# Density of ballistic deposition on a two-column strip

## Statement

Particles fall one at a time onto a strip of two columns, each column being hit with probability $1/2$, and each particle sticks at its first contact with a particle below it or beside it. Let $m$ be the absolute difference of the two column heights, counted in sites. Then:

1. The stationary probabilities of $m$ are
$$\pi_0=\frac13,\qquad \pi_m=\frac13\,2^{\,1-m}\quad(m\ge 1).$$
2. The top of the deposit advances on average by $v=2/3$ site per particle.
3. The fraction of occupied sites in a tall deposit is
$$\rho=\frac{1}{2v}=\frac34 .$$
4. Each layer holds one particle or two, with probability $1/2$ each, independently of the other layers. In the lowest $H$ layers the occupied fraction has mean $3/4$ and standard deviation $1/(4\sqrt H)$.

## Premises and conventions

- Sites form layers $k=1,2,3,\dots$ with two sites per layer, one in each column. A particle fills one site. The floor lies at layer 0, and the deposit starts empty.
- Each particle chooses its column with probability $1/2$, independently of everything before it, and falls vertically from above the deposit.
- It stops at the first site that has a particle or the floor directly beneath it, or a particle beside it in the same layer. It does not move afterwards.
- The height $h_i$ of column $i$ is the layer of its highest particle, or 0 if it has none. The top is $H_N=\max(h_1,h_2)$ after $N$ particles.

With periodic boundaries, the left and the right neighbour of a column are the same other column. Two columns between walls to which particles do not stick have the same neighbour relation. The results therefore hold for both geometries.

## Step 1: the growth rule

Let a particle fall in column $i$, and let $j$ be the other column. All sites of column $i$ above $h_i$ are empty. Support from below is first met at layer $h_i+1$. Contact from the side is first met at layer $h_j$, if that layer lies higher. The particle takes the higher of the two, so

$$h_i\;\to\;\max(h_i+1,\;h_j).$$

This gives three kinds of event:

| State before | Column hit | Probability | New difference | Advance of top | Voids sealed |
|---|---|---|---|---|---|
| $m=0$ | either | 1 | 1 | 1 | 0 |
| $m\ge1$ | taller | 1/2 | $m+1$ | 1 | 0 |
| $m\ge1$ | shorter | 1/2 | 0 | 0 | $m-1$ |

In the third row, $m\ge1$ means that $h_i+1\le h_j$, so the particle stops level with the top. The sites from $h_i+1$ to $h_j-1$ lie beneath it and number $m-1$. Since particles arrive from above, these sites stay empty.

## Step 2: the stationary weights

In a stationary state, the probability of each value of $m$ equals the probability flowing into it in one step. The table gives

$$\pi_1=\pi_0,\qquad \pi_{m+1}=\tfrac12\pi_m\ (m\ge1),\qquad \pi_0=\tfrac12\sum_{m\ge1}\pi_m .$$

The first two relations yield $\pi_m=\pi_0\,2^{1-m}$ for $m\ge1$. Since $\sum_{m\ge1}2^{1-m}=2$, normalisation requires $\pi_0(1+2)=1$, hence $\pi_0=1/3$. The third relation is then satisfied, because $\tfrac12\cdot\tfrac23=\tfrac13$. The solution is unique, as every weight was fixed by $\pi_0$ and $\pi_0$ by normalisation.

The process also approaches these weights from the empty floor. Let $p_N$ be the probability that $m=0$ after $N$ particles, with $p_0=1$. A level surface is reached from any unequal state with probability $1/2$ and never from a level one, so

$$p_{N+1}=\tfrac12(1-p_N)\quad\Longrightarrow\quad p_{N+1}-\tfrac13=-\tfrac12\left(p_N-\tfrac13\right).$$

Iteration gives

$$p_N=\frac13+\frac23\left(-\frac12\right)^N .$$

For $m\ge1$, the difference equals $m$ after $N\ge m$ particles precisely when the surface was level after $N-m$ particles and the last $m-1$ particles all hit the taller column. The particle between these two stages may hit either column. Therefore

$$P(m_N=m)=p_{N-m}\,2^{1-m}\;\longrightarrow\;\frac13\,2^{1-m}\qquad(N\to\infty).$$

## Step 3: the speed of the top

The top advances with probability 1 from a level surface and with probability $1/2$ from an unequal one. In the stationary state,

$$v=\pi_0+\tfrac12(1-\pi_0)=\frac13+\frac12\cdot\frac23=\frac23 .$$

From the empty floor, the expected advance caused by particle $n+1$ is $(1+p_n)/2$. Summing over $n=0,\dots,N-1$ with the geometric series gives the mean top at every $N$:

$$\langle H_N\rangle=\frac{2N}{3}+\frac29\left[1-\left(-\frac12\right)^N\right].$$

The second term stays bounded, so $\langle H_N\rangle/N\to 2/3$.

## Step 4: the density from a count of sites

Up to the top there are $2H_N$ sites. They comprise the $N$ particles, the $V_N$ sealed voids and the $m_N$ open sites above the shorter column:

$$2H_N=N+V_N+m_N .$$

In the stationary state, the mean of $m$ is $\sum_{m\ge1} m\,\pi_m=4/3$. It is finite and does not change from one particle to the next. The mean number of voids sealed per particle is

$$\sum_{m\ge1}\pi_m\cdot\frac12\,(m-1)=\frac13\sum_{m\ge1}(m-1)\,2^{-m}=\frac13 .$$

The site count then reads $2v=1+\tfrac13$, which reproduces $v=2/3$ by a separate route. Each particle uses up $4/3$ sites on average, one for itself and $1/3$ for voids. The ratio of particles to sites is

$$\rho=\frac{1}{2v}=\frac{1}{1+1/3}=\frac34 .$$

This is so far a ratio of means. The next step shows that the density of a single deposit converges to the same value.

## Step 5: the layers are independent

Call the first particle in layer $k$ its opener. Just after it lands, the top is at layer $k$, the other site of that layer is empty, and $m\ge1$. The next particle decides the fate of the empty site:

- With probability $1/2$ it hits the shorter column. It stops at layer $k$, which now holds two particles. The surface is level, and the following particle opens layer $k+1$.
- With probability $1/2$ it hits the taller column and opens layer $k+1$. Any later particle in the shorter column stops at the top or above it, hence above layer $k$. Layer $k$ keeps one particle.

Let $B_k=1$ in the first case and $B_k=0$ in the second. Layer $k$ then holds $1+B_k$ particles. Each layer has its own deciding particle, which arrives after the lower layers have been decided. Its choice of column has probability $1/2$ whatever happened before. The $B_k$ are therefore independent, each with mean $1/2$ and variance $1/4$.

The lowest $H$ layers finally hold

$$N_H=H+S_H,\qquad S_H=\sum_{k=1}^{H}B_k,$$

where $S_H$ is binomial with $H$ trials and probability $1/2$. The occupied fraction $\rho_H=N_H/(2H)$ has

$$\langle\rho_H\rangle=\frac{H+H/2}{2H}=\frac34,\qquad
\sigma(\rho_H)=\frac{\sqrt{H/4}}{2H}=\frac{1}{4\sqrt H}.$$

By the strong law of large numbers for independent, identically distributed variables of finite mean, $\rho_H\to3/4$ with probability 1.

The occupied fraction $\rho_H$ of the lowest $H$ layers is plotted against $H$ through its mean and the values one standard deviation above and below it, with each column hit with probability $1/2$. The mean is the same at every $H$, while the band around it narrows quickly over the first few layers and slowly afterwards: four times as many layers halve its width.

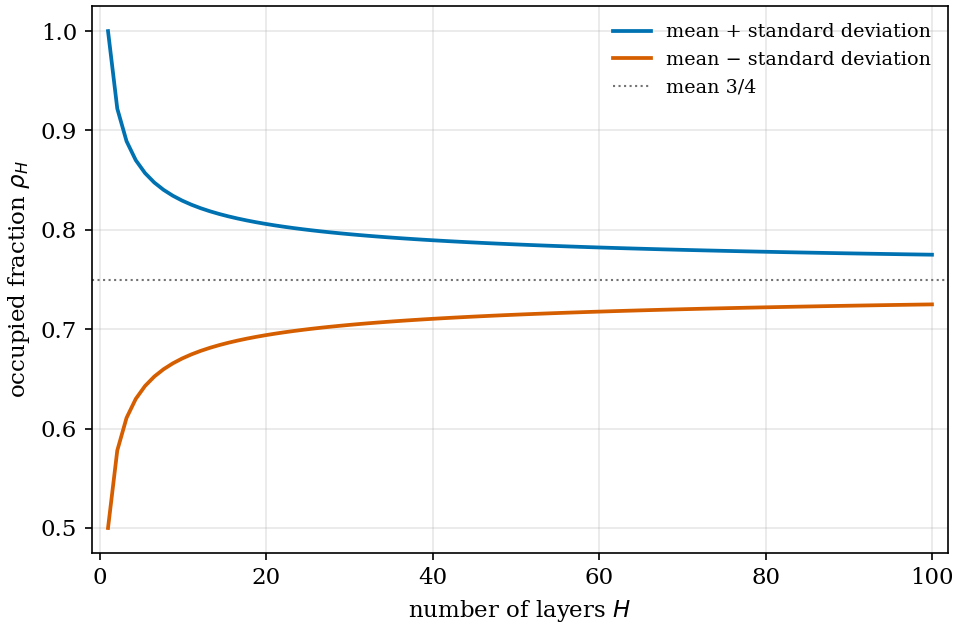

The same holds for the speed. All $N_H$ particles of the lowest $H$ layers land before layer $H+1$ is opened, so its opener is particle number $N_H+1$. While the top is at layer $H$, the number $N$ of particles obeys $N_{H-1}+1\le N\le N_H$. Both bounds divided by $H$ tend to $3/2$. Hence $H_N/N\to2/3$ with probability 1.

The opener's number also gives the distribution of the top, because

$$H_N\ge k+1\quad\Longleftrightarrow\quad S_k\le N-1-k .$$

For $N=4$, this makes the top 2, 3 or 4 with probabilities $1/4$, $5/8$ and $1/8$. Their mean is $23/8$, in agreement with the formula for $\langle H_N\rangle$ in Step 3.

## Numerical illustration: copper clusters in a narrow slot

Copper clusters are modelled as rigid cubes of edge $a=$ 5 nm. They fall into a slot 10 nm wide whose length equals one cluster edge, so that it holds two columns. The clusters obey the premises above and do not stick to the slot walls. No bulk property of copper enters the calculation.

Consider the lowest 200 nm of the fill in a deeper slot, after the layer above this part has been opened. This part contains

$$H=\frac{\text{height}}{a}=\;$$ 40 layers.

The results for this model slot are:

| Quantity | Formula | Value |
|---|---|---|
| Mean advance of the top per cluster | $2a/3$ | 3.33 nm |
| Mean number of clusters | $3H/2$ | 60 |
| Standard deviation of that number | $\sqrt H/2$ | 3.16 |
| Mean number of voids | $H/2$ | 20 |
| Mean void volume | $Ha^3/2$ | 2500 nm³ |
| Mean occupied fraction | $3/4$ | 0.75 |
| Standard deviation of that fraction | $1/(4\sqrt H)$ | 0.0395 |

Since the cubes fill their sites, the mean mass density of this part of the fill is $3/4$ of the mass density of a cluster.